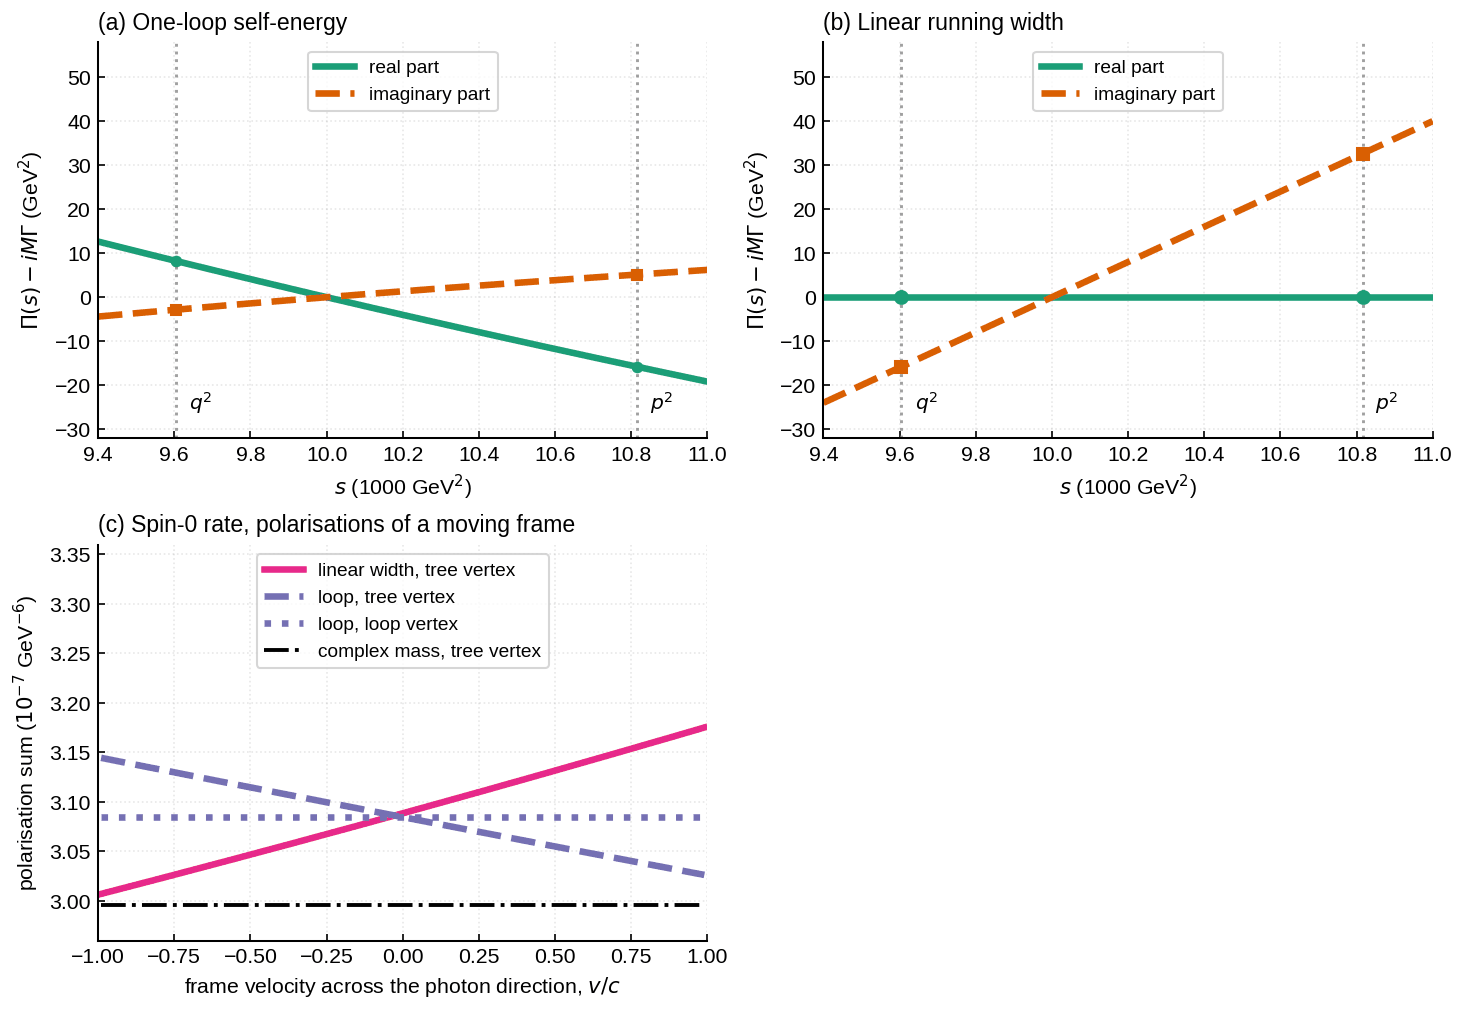

**Exercise**

A charged spin-0 resonance (model values: mass $M=100$ GeV, width $\Gamma=4$ GeV) emits a photon, and its squared invariant mass drops from $p^2$ to $q^2$. Its inverse propagator is $D^{-1}(s)=s-M^2+\Pi(s)$. With the tree-level photon vertex, the amplitude $A^\mu$ violates the Ward identity:

$$k\cdot A=-Q\,D(p^2)D(q^2)\,[\Pi(p^2)-\Pi(q^2)],$$

where $k$ is the photon momentum and $Q$ the charge. If the polarisation vectors are defined in a frame moving with velocity $v$ (in units of $c$), the polarisation sum becomes

$$|e_1\cdot A+v\,k\cdot A/\omega|^2+|e_2\cdot A|^2,$$

where $e_1,e_2$ are the polarisation vectors for $v=0$ and $\omega$ is the photon energy in that frame.

Consider a treatment that isn't drawn: keep the imaginary part of the one-loop $\Pi$, set its real part to zero, and use the tree vertex.

1. Estimate, with its sign, the change in the polarisation sum from $v=-1$ to $v=+1$.
2. How much does the real part contribute to the corresponding change of the dashed line in (c)?

**Solution**

**1.** Subtracting the sums at the two ends removes every term even in $v$:

$$\text{change}=\frac{4}{\omega}\,\mathrm{Re}\,[(e_1\cdot A)^*\,(k\cdot A)].$$

The treatments differ by only a few per cent in their propagators, so $D(p^2)$, $D(q^2)$ and $e_1\cdot A$ can be taken as common. The change is then linear in $\Pi(p^2)-\Pi(q^2)$.

The linear width serves as calibration, because its $\Pi$ difference is also purely imaginary. Between the orange squares, the imaginary part rises by about $49$ GeV² in (b) and $8$ GeV² in (a). The magenta line in (c) climbs by about $0.17$, in the units of that axis. Hence

$$\text{change}\approx\frac{8}{49}\times0.17\approx+0.03.$$

**2.** The dashed line contains both parts of the loop, and it falls from about $3.145$ to $3.025$, a change of $-0.12$. By linearity, the real part supplies

$$-0.12-0.03=-0.15.$$

So the real part turns the slope around. Its effect is about five times that of the imaginary part, although the teal points in (a) differ by only $24$ GeV², three times the imaginary change. The rest comes from phase: the frame dependence is an interference between $k\cdot A$ and $e_1\cdot A$, and at this kinematic point a real change in $\Pi$ interferes more strongly, per GeV², than an imaginary one.

Running only the width would therefore leave a weak frame dependence of the opposite sign to that of the full self-energy. Neither is physical: the loop's own correction to the photon vertex cancels both contributions, which gives the flat dotted line.